## Hierarchy

Take $N$ classical particles of mass $m$, with phases $\xi_i=(\mathbf r_i,\mathbf p_i)$, external potential $U$ and central pair potential $V$. Their symmetric, normalised density $\rho$ vanishes at the phase-space boundary and obeys $(\partial_t+iL_N)\rho=0$, where

$$iL_s=\sum_{i\le s}\Big(\frac{\mathbf p_i}{m}\cdot\nabla_i+\mathbf F_i\cdot\partial_{\mathbf p_i}\Big),\qquad \mathbf F_i=-\nabla_i\Big(U_i+\sum_{j\le s,\,j\ne i}V_{ij}\Big).$$

Define $f_s=\frac{N!}{(N-s)!}\int\rho\,d\xi_{s+1}\cdots d\xi_N$. On integration, derivatives in the eliminated variables drop out and $N-s$ equal couplings remain, giving the BBGKY hierarchy:

$$(\partial_t+iL_s)f_s=\sum_{i\le s}\int d\xi_{s+1}\,\nabla_iV_{i,s+1}\cdot\partial_{\mathbf p_i}f_{s+1}.$$

In canonical equilibrium $f_s$ is a spatial density $n_s$ times Maxwellians, so $\partial_{\mathbf p_i}f_s=-\mathbf p_if_s/mkT$. The coefficients of $\mathbf p_i$ give the Yvon–Born–Green hierarchy:

$$kT\nabla_in_s=n_s\mathbf F_i-\int n_{s+1}\nabla_iV_{i,s+1}\,d\mathbf r_{s+1}.$$

With $n_1=n$ and $n_2=n(\mathbf r_1)n(\mathbf r_2)g$,

$$kT\nabla_1\ln n(\mathbf r_1)=-\nabla_1U-\int n(\mathbf r_2)\,g(\mathbf r_1,\mathbf r_2)\nabla_1V_{12}\,d\mathbf r_2.\tag{1}$$

At a hard wall ($U=0$ for $z>0$), integrate $n$ times (1) from the wall to a bulk plane $Z$. Pair forces within the slab cancel, leaving $kTn(0^+)=kTn(Z)+\Pi$, with $\Pi$ the force per area on the fluid beyond. The right side is the pressure, so $P=kTn(0^+)$.

## Problem

Model N₂ as spherical molecules with a repulsive core and a tail $w=-a\,e^{-r/\lambda}/(2\pi\lambda^2r)$; set $U=0$. Close (1) by assuming $g=1$ for the tail and a core force density $-\nabla(P_0-nkT)$, where $P_0=nkT/(1-x)$ and $x=bn$.

Data for a planar liquid–vapour interface at 90 K, made for the exercise, with independent standard errors:

- liquid: $n_l$ = 16.0 ± 0.1 nm⁻³
- vapour: $n_v$ = 0.32 ± 0.02 nm⁻³
- slope $G=|dn/dz|$ at $n_*$ = 8 nm⁻³: 18 ± 1 nm⁻⁴

$T$ and $n_*$ carry no error. Find $a$, $b$, $\lambda$ and their errors.

## Inversion

Integrating $w$ over planes gives the mean tail potential

$$\phi(z)=-\frac a\lambda\int e^{-|z-z'|/\lambda}n(z')\,dz',\qquad \lambda^2\phi''=\phi+2an.$$

Equation (1) becomes $P_0'=-n\phi'$, with two first integrals:

$$\mu=\mu_0+\phi,\qquad P=P_0+\frac{\lambda^2\phi'^2-\phi^2}{4a},\qquad \mu_0=kT\Big[\ln\frac{x}{1-x}+\frac1{1-x}\Big].$$

In either bulk phase $\phi=-2an$. Equal $P$ gives

$$a=\frac{kT}{(n_l+n_v)(1-x_l)(1-x_v)}.$$

Equal $\mu$ then fixes $b$; numerically $x_l$ = 0.784, and $P$ = 367 kPa.

At $n_*$, put $\phi_*=\mu-\mu_0(n_*)$ and $P_*=P_0(n_*)$. Since $d\mu_0/dn=kT/[n(1-x)^2]$,

$$\lambda=\frac{n_*(1-x_*)^2\sqrt Q}{kT\,G},\qquad Q=\phi_*^2+4a(P-P_*).$$

## Errors

Write $\theta=a/bkT$, $u=(1-x)^{-2}$ and $K=u-2\theta x$. To first order, in each phase,

$$\frac{b\,dP}{kT}=xK\,d\ln n-\theta x^2\,d\ln a+x^2u\,d\ln b,$$

$$\frac{d\mu}{kT}=K\,d\ln n-2\theta x\,d\ln a+u\,d\ln b.$$

Equating the liquid and vapour expressions gives two linear equations for $d\ln a$ and $d\ln b$. Then

$$d\ln\lambda=\frac{dQ}{2Q}-\frac{2x_*}{1-x_*}\,d\ln b-d\ln G,$$

$$dQ=2\phi_*(d\mu-kTu_*\,d\ln b)+4(P-P_*)\,da+4a(dP-kTu_*n_*^2\,db).$$

Each datum's relative error is multiplied by its logarithmic sensitivity; the products add in quadrature.

| Model parameter $q$ | Value | $\partial\ln q/\partial\ln n_l$ | $\partial\ln q/\partial\ln n_v$ | $\partial\ln q/\partial\ln G$ | Error |
|---|---|---|---|---|---|
| $a$ | 2.24 meV nm³ | -0.76 | -0.24 | 0 | 1.6 % |
| $b$ | 0.0490 nm³ | -0.94 | -0.06 | 0 | 0.71 % |
| $\lambda$ | 0.39 nm | 1.66 | -0.32 | −1 | 6.0 % |

The vapour density has the largest relative error, 6.2 %, but less than a tenth of that reaches $b$. The slope dominates the error of $\lambda$.

How does a single slope fix the range $\lambda$? The plot shows $|dn/dz|=n(1-x)^2\sqrt Q/(kT\lambda)$ across the interface, with $Q$ evaluated at each density and $a$, $b$ and $T$ = 90 K held fixed, for $\lambda$ = 0.39 nm and for values 6.0 % below and above it. The slope falls towards zero at both bulk densities and $\lambda$ only scales the height of the curve, so requiring the value $G$ at $x_*$ = 0.392, near the maximum, determines it.

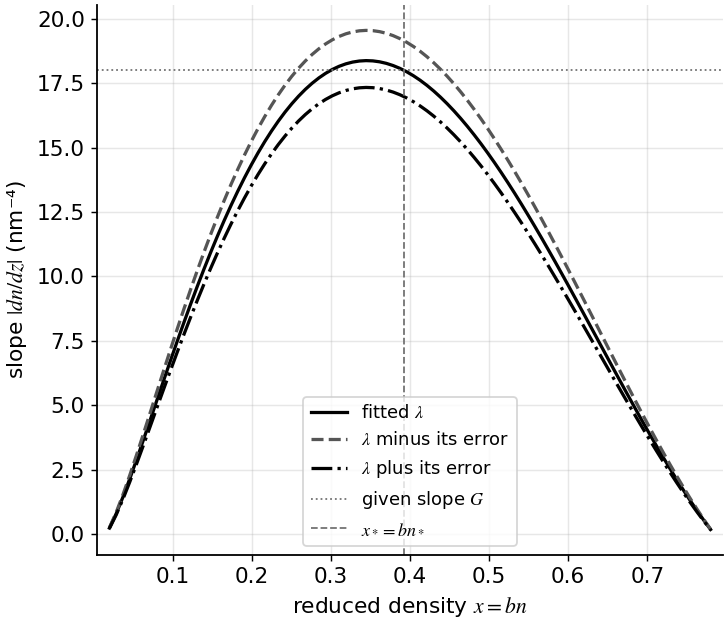

